Back-channel etch: dropping the uniform channel etch rate

1. Premises and result

An aluminium layer on a zinc tin oxide (ZTO) channel is etched away between source and drain. A site is a point of the opened area, on any device of the substrate.

(a) The metal at a site has thickness h(1 + x) and etch rate r(1 + y), with |x| ≤ u, |y| ≤ v, 0 < u < 1 and 0 < v < 1. Every pair (x, y) in these ranges occurs.
(b) Etching is vertical, at rates constant in time. It starts at all sites together and stops at all sites when the slowest has cleared.
(c) The channel is untouched until the metal above it has cleared, and is thicker than the depth it loses.
(d) The channel etches at the same rate r/S at every site; S is the nominal selectivity.

A site clears at the time

t_c(x, y) = (h/r)(1 + x)/(1 + y).

The slowest site has x = u, y = −v, so the etch ends at

t_e = (h/r)A, with A = (1 + u)/(1 − v).

With a local channel etch rate q, the depth lost is

d(x, y) = q[t_e − t_c(x, y)].   (1)

By (d), q = r/S, and the loss is greatest at the first site to clear, x = −u, y = v:

d₀ = (h/S)[(1 + u)/(1 − v) − (1 − u)/(1 + v)] = 2h(u + v)/[S(1 − v²)].   (2)

An allowed loss d_a then requires

S ≥ S₀ = 2h(u + v)/[d_a(1 − v²)].   (3)

2. Where assumption (d) enters

Equation (1) follows from (a) to (c). The step to (2) uses (d) twice: it fixes the factor q, and it identifies the site of greatest loss with the site of longest exposure. If the cause of the spread in metal rate also acts on the channel, both steps must be redone.

3. Channel rate without (d)

Replace (d) by a model premise:

(d′) The spread in metal rate comes from differences in temperature T between sites. Both rates obey Arrhenius laws with site-independent prefactors and activation energies E_m > 0 (metal) and E_c ≥ 0 (channel). At the reference temperature T₀ they are r and r/S.

With k the Boltzmann constant,

1 + y = exp[(E_m/k)(1/T₀ − 1/T)],   (4)

q = (r/S) exp[(E_c/k)(1/T₀ − 1/T)].

Eliminating T gives

q = (r/S)(1 + y)^γ, with γ = E_c/E_m.   (5)

The local selectivity is r(1 + y)/q = S(1 + y)^(1 − γ). Assumption (d) is thus the case γ = 0, whereas a selectivity equal at all sites is the case γ = 1.

4. The worst site

Insert (5) in (1):

d(x, y) = (h/S)(1 + y)^γ B, with B = A − (1 + x)/(1 + y).

Here B ≥ 0, since no site clears after t_e. For γ ≥ 0,

∂d/∂x = −(h/S)(1 + y)^(γ − 1) < 0,

∂d/∂y = (h/S)(1 + y)^(γ − 1)[γB + (1 + x)/(1 + y)] > 0.

The maximum therefore stays at x = −u, y = v. The exposure time there is unchanged, but the channel rate is multiplied by (1 + v)^γ. Under (a) to (c) and (d′), the greatest loss and the required selectivity are

d_max = d₀(1 + v)^γ,   S ≥ S₀(1 + v)^γ.   (6)

5. First correction

Taylor's theorem with the Lagrange remainder gives

d_max/d₀ = 1 + γv + ρ,

ρ = ½γ(γ − 1)v²(1 + ξ)^(γ − 2), for some ξ between 0 and v.

The first correction to the loss is

Δd = γv d₀ = 2γhv(u + v)/[S(1 − v²)].   (7)

It is positive for γ > 0, so (2) understates the loss. Its relative size γv is independent of h, r, u and S. It is of first order in v, whereas the factor 1/(1 − v²) in (2) departs from 1 at second order.

For 1 ≤ γ ≤ 2 the factor (1 + ξ)^(γ − 2) is at most 1, hence

0 ≤ ρ ≤ ½γ(γ − 1)v².   (8)

6. Size for aluminium on acid-resistant ZTO

All the following parameters are assumed, and the results are those of this model.

Metal: h = 120 nm, u = 0.05, r = 2 nm/s, v = 0.1, E_m = 0.5 eV.
Channel: thickness 20 nm, E_c = 0.8 eV, acid resistance represented by S = 20.
Process: T₀ = 310 K, allowed loss d_a = 2 nm.

By (4), the rate spread corresponds to temperatures from 1.7 K below T₀ to 1.6 K above it. The first site clears at 51.8 s and the etch ends at 70 s, so the longest exposure is 18.2 s.

With (d): d₀ = 1.82 nm and S₀ = 18.2.

With (d′): γ = 1.6, and (7) adds Δd = 0.291 nm, or 16 % of d₀. The full expression (6) adds 16.5 %, giving d_max = 2.12 nm. The remainder ρ = 0.474 % lies below the bound (8) of 0.480 %.

Varying E_c with the other parameters fixed:

γ = 1/2: first correction 5.0 %, full correction 4.9 %, required S = 19.1
γ = 1: first correction 10.0 %, full correction 10.0 %, required S = 20
γ = 2: first correction 20.0 %, full correction 21.0 %, required S = 22

At the model's γ = 1.6, the required selectivity rises from 18.2 to 21.2. The assumed S = 20 lies between these values: the channel meets the 2 nm limit under (d) and exceeds it by 0.12 nm under (d′).

The greatest loss is plotted against the rate spread v from (2), with the first correction (7) added, and from the full expression (6), at fixed h = 120 nm, u = 0.05, S = 20 and γ = 1.6. The curves coincide at v = 0, and the gap between d₀ and d_max widens as v grows, with the first correction accounting for nearly all of it. The loss reaches the allowed 2 nm at v = 0.114 under (d) but already at v = 0.093 under (d′), just below the assumed v = 0.1.

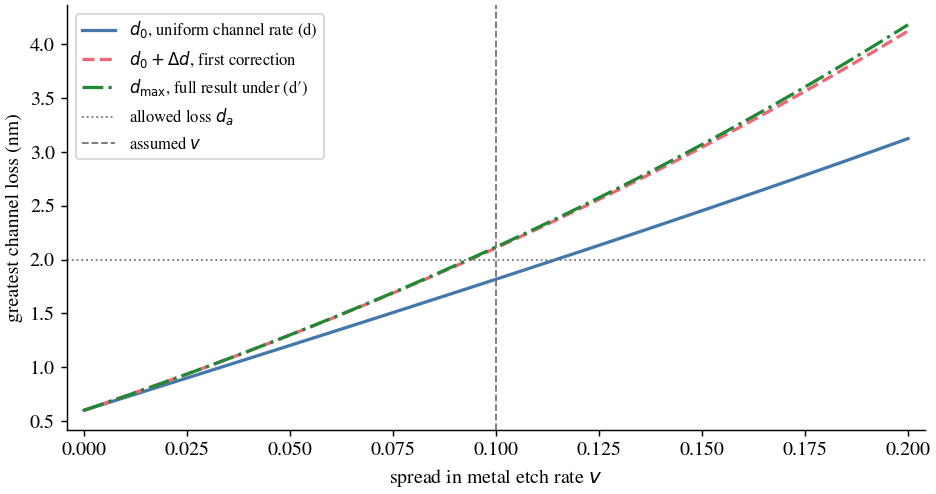

